# How a dilute bubble cloud shields a wafer from megasonic sound

Bubbles between a megasonic transducer and a wafer change both the speed and the strength of the wave that reaches the wafer. The problems below derive the wave number of a bubbly liquid and apply it to oxygen bubbles released by decomposing hydrogen peroxide.

**Conventions and premises.** Oscillating quantities are real parts of complex amplitudes times $e^{i\omega t}$. A plane wave travelling toward the wafer, in the direction $+x$, is $e^{i(\omega t-kx)}$. The liquid has density $\rho$, sound speed $c$, viscosity $\mu$ and surface tension $\sigma$, and $k_0=\omega/c$. There are $n$ equal bubbles per volume, with rest radius $R_0$. The treatment is linear. The gas volume fraction is small compared with one, and so is $k_0R_0$. Each bubble is driven by the average pressure $p$ of the cloud, and sound absorption in the liquid between the bubbles is left out.

## Problem 1: The pressure a pulsating bubble makes at its own wall

A bubble has radius $R=R_0(1+X)$, where $X$ is a small complex amplitude. It radiates an outgoing spherical wave into the liquid. Find the pressure $p_s$ of this wave at the bubble wall, to first order in $k_0R_0$ beyond the incompressible result.

**Solution.** The outgoing wave has the form $p_s(r)=A\,e^{-ik_0r}/r$. The linear momentum equation for the radial velocity $u$ is

$$i\omega\rho u=-\frac{dp_s}{dr}=\frac{1+ik_0r}{r}\,p_s .$$

Solved for the pressure at $r=R_0$, it reads

$$p_s(R_0)=\frac{i\omega\rho R_0\,u}{1+ik_0R_0}.$$

The wall moves with $u=i\omega R_0X$. With $1/(1+ik_0R_0)\approx 1-ik_0R_0$ this becomes

$$p_s(R_0)=-\rho R_0^2\omega^2\,(1-ik_0R_0)\,X .$$

The first term is the inertia of the liquid that the bubble pushes back and forth. The second is in phase with the wall velocity, so it carries energy away as sound.

## Problem 2: The response of one bubble

The gas at rest has pressure $p_g=p_0+2\sigma/R_0$, where $p_0$ is the ambient pressure. Its pressure change follows a polytropic law with exponent $\kappa$, plus a damping term proportional to the wall velocity, caused by heat exchange with the liquid:

$$\delta p_g=-3\kappa p_gX-2\rho R_0^2\beta_{th}\,i\omega X .$$

Here $\beta_{th}$ is a thermal damping rate. Find $X$ and the change $\delta V$ of the bubble volume under the driving pressure $p$.

**Solution.** The liquid pressure at the wall equals the gas pressure minus the surface tension term $2\sigma/R$ and the viscous normal stress term $4\mu\dot R/R$. To first order in $X$,

$$p+p_s(R_0)=\delta p_g+\frac{2\sigma}{R_0}X-4i\omega\mu X .$$

Insert $p_s$ and $\delta p_g$, then collect the terms in $X$:

$$p=-\rho R_0^2\,D\,X,\qquad D=\omega_0^2-\omega^2+2i\beta\omega .$$

The resonance frequency follows from the terms without $\omega$:

$$\omega_0^2=\frac{3\kappa p_g-2\sigma/R_0}{\rho R_0^2}.$$

The damping rate is the sum of a viscous, a thermal and a radiation part:

$$\beta=\beta_{vis}+\beta_{th}+\beta_{rad},\qquad \beta_{vis}=\frac{2\mu}{\rho R_0^2},\qquad \beta_{rad}=\frac{\omega^2R_0}{2c}.$$

The volume change is $\delta V=4\pi R_0^3X$, so

$$\delta V=-\frac{4\pi R_0}{\rho D}\,p .$$

Far below resonance $D\approx\omega_0^2$, and the bubble shrinks when the pressure rises. Far above resonance $D\approx-\omega^2$, and the bubble expands when the pressure rises: liquid inertia has reversed the response.

## Problem 3: The wave number of the cloud

Combine the bubble response with conservation of mass and momentum in the mixture. Find $k^2$, and check its low-frequency limit for $\sigma=0$.

**Solution.** A small volume of mixture grows when its liquid expands or its bubbles grow. With the mixture velocity $u$, to lowest order in the gas fraction,

$$\frac{\partial u}{\partial x}=-\frac{1}{\rho c^2}\frac{\partial p}{\partial t}+n\frac{\partial\,\delta V}{\partial t},\qquad \rho\frac{\partial u}{\partial t}=-\frac{\partial p}{\partial x}.$$

Take the time derivative of the first equation and eliminate $u$ with the second:

$$\frac{\partial^2p}{\partial x^2}=\frac{1}{c^2}\frac{\partial^2p}{\partial t^2}-\rho n\frac{\partial^2\delta V}{\partial t^2}.$$

For the wave $e^{i(\omega t-kx)}$ each $x$ derivative gives $-ik$ and each time derivative gives $i\omega$. Hence $-k^2p=-\omega^2p/c^2+\rho n\omega^2\delta V$. Inserting $\delta V$ from Problem 2 gives the dispersion relation

$$\boxed{k^2=\frac{\omega^2}{c^2}+\frac{4\pi nR_0\,\omega^2}{\omega_0^2-\omega^2+2i\beta\omega}}$$

*Check.* For $\omega\to0$ and $\sigma=0$, $\omega_0^2=3\kappa p_0/(\rho R_0^2)$. With the gas fraction $\phi=\tfrac{4}{3}\pi R_0^3n$ the relation becomes

$$\frac{k^2}{\omega^2}\to\rho\left(\frac{1}{\rho c^2}+\frac{\phi}{\kappa p_0}\right).$$

The bracket is the compressibility of the liquid plus that of the gas weighted by its volume fraction, as it must be for slow compression.

## Problem 4: From complex wave number to attenuation

Write $k=k_r-i\alpha$. Show that $\alpha$ is positive for a wave travelling toward the wafer, and express it through real quantities.

**Solution.** Multiply numerator and denominator of the bubble term by the complex conjugate of $D$. Then

$$k^2=k_0^2+n(s_r-is_i),$$

$$s_r=\frac{4\pi R_0\omega^2(\omega_0^2-\omega^2)}{|D|^2},\qquad s_i=\frac{8\pi R_0\beta\omega^3}{|D|^2},$$

with $|D|^2=(\omega_0^2-\omega^2)^2+4\beta^2\omega^2$. Squaring $k_r-i\alpha$ and comparing parts gives

$$k_r^2-\alpha^2=k_0^2+ns_r\equiv A,\qquad 2k_r\alpha=ns_i\equiv B .$$

Since $B>0$, the root with $k_r>0$ has $\alpha>0$. The wave is $e^{-\alpha x}e^{i(\omega t-k_rx)}$ and decays in its direction of travel. The attenuation is therefore $\alpha=-\mathrm{Im}\,k$ in this time convention. Because $k_r^2+\alpha^2=|k^2|=\sqrt{A^2+B^2}$,

$$\alpha=\sqrt{\frac{\sqrt{A^2+B^2}-A}{2}} .$$

The phase speed is $\omega/k_r$. The sign of $s_r$ changes at resonance. Below resonance the bubbles add to $k_0^2$; above resonance they subtract from it.

## Problem 5: Where the energy goes

Find the mean power $W$ that one bubble takes from the wave. Show that it accounts for the decay of intensity, and find the share that is scattered rather than turned into heat.

**Solution.** The wave does work on the bubble at the rate $-p\,\dot V$. For a pressure amplitude $|p|$ its mean over a period is

$$W=-\tfrac12\mathrm{Re}\left(p^*\,i\omega\,\delta V\right)=\frac{4\pi R_0\beta\omega^2}{\rho|D|^2}|p|^2 .$$

In the mixture $u=kp/(\rho\omega)$, so the mean intensity is $I=\tfrac12\mathrm{Re}(pu^*)=|p|^2k_r/(2\rho\omega)$. It falls as $e^{-2\alpha x}$. The loss per length is

$$2\alpha I=\frac{2k_r\alpha}{2\rho\omega}|p|^2=\frac{ns_i}{2\rho\omega}|p|^2=nW .$$

The decay of the wave thus equals the power taken by the bubbles.

The power radiated through the bubble wall is $4\pi R_0^2\cdot\tfrac12\mathrm{Re}(p_su^*)$, with $p_s$ and $u$ from Problem 1. It equals $2\pi\rho R_0^6\omega^4|X|^2/c$. Inserting $|X|=|p|/(\rho R_0^2|D|)$ and dividing by $W$ gives

$$\frac{W_{rad}}{W}=\frac{\omega^2R_0}{2c\beta}=\frac{\beta_{rad}}{\beta}.$$

This share leaves the directed wave as scattered sound. The remainder becomes heat. The factor $e^{-2\alpha x}$ thus describes the directed, coherent wave, not the total sound energy.

For a vanishing bubble density $k_r\to k_0$ and $2\alpha\to n\Sigma$, where

$$\Sigma=\frac{s_i}{k_0}=\frac{8\pi R_0\beta c\,\omega^2}{|D|^2}$$

is the extinction cross-section of one bubble.

## Problem 6: Shielding without any loss

Set $\beta=0$ in the dispersion relation. In which frequency range does the cloud stop the wave, and at what bubble density does a fixed frequency above $\omega_0$ enter that range?

**Solution.** Without damping

$$k^2=\frac{\omega^2}{c^2}\;\frac{\omega_0^2+4\pi nR_0c^2-\omega^2}{\omega_0^2-\omega^2}.$$

This is negative for

$$\omega_0^2<\omega^2<\omega_0^2+4\pi nR_0c^2 .$$

In this stop band $k_r=0$, and the field in a deep cloud is $e^{-\alpha x}$ without a travelling phase. Its mean intensity is zero by the expression for $I$ in Problem 5, so a deep lossless cloud returns all incident power.

At fixed $\omega>\omega_0$ the upper edge reaches the operating frequency when the density is

$$n_c=\frac{\omega^2-\omega_0^2}{4\pi R_0c^2}.$$

With damping, $n_c$ remains a useful marker: it is the density at which the lossless wave number vanishes.

## Problem 7: One oxygen bubble at the operating frequency

Oxygen bubbles of radius 10 µm sit in a bath driven at 950 kHz. Take a model liquid with assumed density 1000 kg/m³, sound speed 1500 m/s, viscosity 0.001 Pa s and surface tension 0.07 N/m. The ambient pressure is an assumed 100 kPa. For the gas, assume $\kappa=$ 1.3 and $\beta_{th}=$ 40000 s⁻¹. Find the resonance frequency, the damping and the extinction cross-section, and check the premises of small $k_0R_0$ and small $X$.

**Solution.** The gas pressure is 114 kPa. The resonance formula gives

$$\frac{\omega_0}{2\pi}=330\ \text{kHz}.$$

The drive lies above resonance, so the bubble expands when the pressure rises, apart from a phase shift due to damping: since $\mathrm{Im}\,D>0$, the expansion leads the pressure. The damping parts are:

| Part | Rate (s⁻¹) |
|---|---|
| Viscous | 20000 |
| Thermal, assumed | 40000 |
| Radiation | 1.19 × 10⁵ |
| Sum $\beta$ | 1.79 × 10⁵ |

The scattered share of the extracted power is 0.664. The cross-section is $\Sigma=$ 2440 µm², which is 7.75 times the geometric area $\pi R_0^2$. The bubble thus removes more power than falls on its geometric area.

For the premises, $k_0R_0=$ 0.0398. At an assumed pressure amplitude of 100 kPa, the relative radius amplitude is

$$|X|=\frac{|p|}{\rho R_0^2|D|}=0.0319.$$

Both are below one tenth in this model.

## Problem 8: How much sound reaches the wafer?

The bubbles fill a path of length $L=$ 5 cm in front of the wafer. Compare bubble densities of 5000, 20000 and 50000 per cm³. Find the phase speed, the attenuation and the fraction $T=e^{-2\alpha L}$ of the coherent intensity that survives the path. Count the wave travelling toward the wafer, starting just inside the cloud; reflections at the cloud edge and at the wafer are outside this ratio.

**Solution.** First locate the stop band. The marker density is $n_c=$ 1.11 × 10⁵ cm⁻³, and all three clouds lie below it. Their attenuation at this frequency therefore comes from damping: with $\beta=0$ each would have a real $k$.

The formulas of Problem 4 give:

| $n$ (cm⁻³) | Gas fraction $\phi$ | Phase speed (m/s) | $\alpha$ (m⁻¹) | $T$ |
|---|---|---|---|---|
| 5000 | 2.09 × 10⁻⁵ | 1535 | 6.23 | 0.536 |
| 20000 | 8.38 × 10⁻⁵ | 1656 | 26.9 | 0.0679 |
| 50000 | 2.09 × 10⁻⁴ | 2020 | 82.0 | 2.74 × 10⁻⁴ |

The phase speed exceeds that of the clear liquid because $s_r$ is negative above resonance. This also strengthens the shielding. Since $\alpha=ns_i/(2k_r)$, a smaller $k_r$ means more attenuation per bubble, so $\alpha$ grows faster than in proportion to $n$ across the table.

The faster than proportional growth of $\alpha$ with $n$ is plotted here for bubbles of radius 10 µm at 950 kHz, with the other inputs of Problem 7 unchanged, beside the dilute limit $n\Sigma/2$ from Problem 5. The two curves start together, and the full attenuation then climbs ever further above the straight line. At 50000 bubbles per cm³ it is 1.35 times the dilute value.

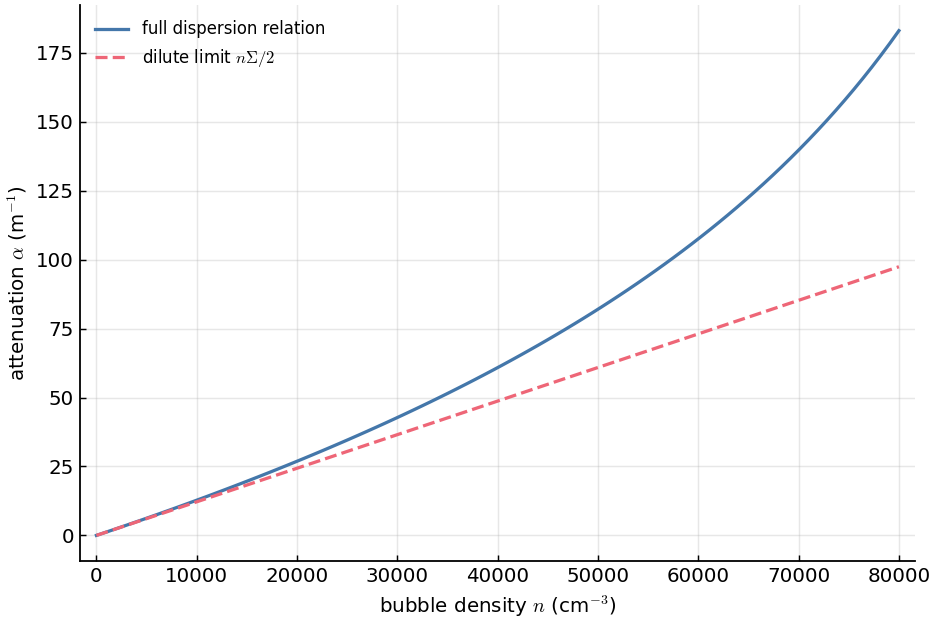

The middle row depends on the assumed thermal damping. Setting $\beta_{th}=0$ while keeping the other inputs raises $T$ from 0.0679 to 0.123.

The gas involved can be traced to the peroxide. Treat the bubbles as pure oxygen, an ideal gas at 300 K. The reaction

$$2\,\mathrm{H_2O_2}\to2\,\mathrm{H_2O}+\mathrm{O_2}$$

uses two molecules of peroxide for each oxygen molecule. The bubbles in the middle row then hold the oxygen from

$$\frac{2\phi p_g}{R_{gas}T_{bath}}=0.00766\ \text{mol/m}^3$$

of decomposed peroxide, where $R_{gas}$ is the gas constant. Oxygen dissolved in the liquid is not included.

## Problem 9: The bubble density a process can tolerate

At least a fraction $T_{min}=$ 0.5 of the coherent intensity must survive the same path. Find the largest permitted bubble density.

**Solution.** The limit fixes the largest attenuation:

$$\alpha_m=\frac{\ln(1/T_{min})}{2L}=6.93\ \text{m}^{-1}.$$

From Problem 4, $k_r=ns_i/(2\alpha_m)$. Insert this into $k_r^2-\alpha_m^2=k_0^2+ns_r$:

$$\frac{s_i^2}{4\alpha_m^2}n^2-s_rn-(k_0^2+\alpha_m^2)=0 .$$

The product of the two roots is negative, so there is one positive root:

$$n_{max}=\frac{2\alpha_m^2}{s_i^2}\left[s_r+\sqrt{s_r^2+\frac{s_i^2(k_0^2+\alpha_m^2)}{\alpha_m^2}}\right].$$

Each positive $\alpha$ thus belongs to one density. Since $\alpha$ is a continuous function of $n$ that starts at zero, it must increase with $n$, and every density below $n_{max}$ meets the requirement. For the model bath,

$$n_{max}=5550\ \text{cm}^{-3},\qquad \phi_{max}=2.32 × 10⁻⁵.$$

A cloud with this gas fraction removes the permitted share of the coherent intensity over the path of 5 cm. For a shorter path, $\alpha_m$ rises as $1/L$, and the tolerated bubble density rises with it.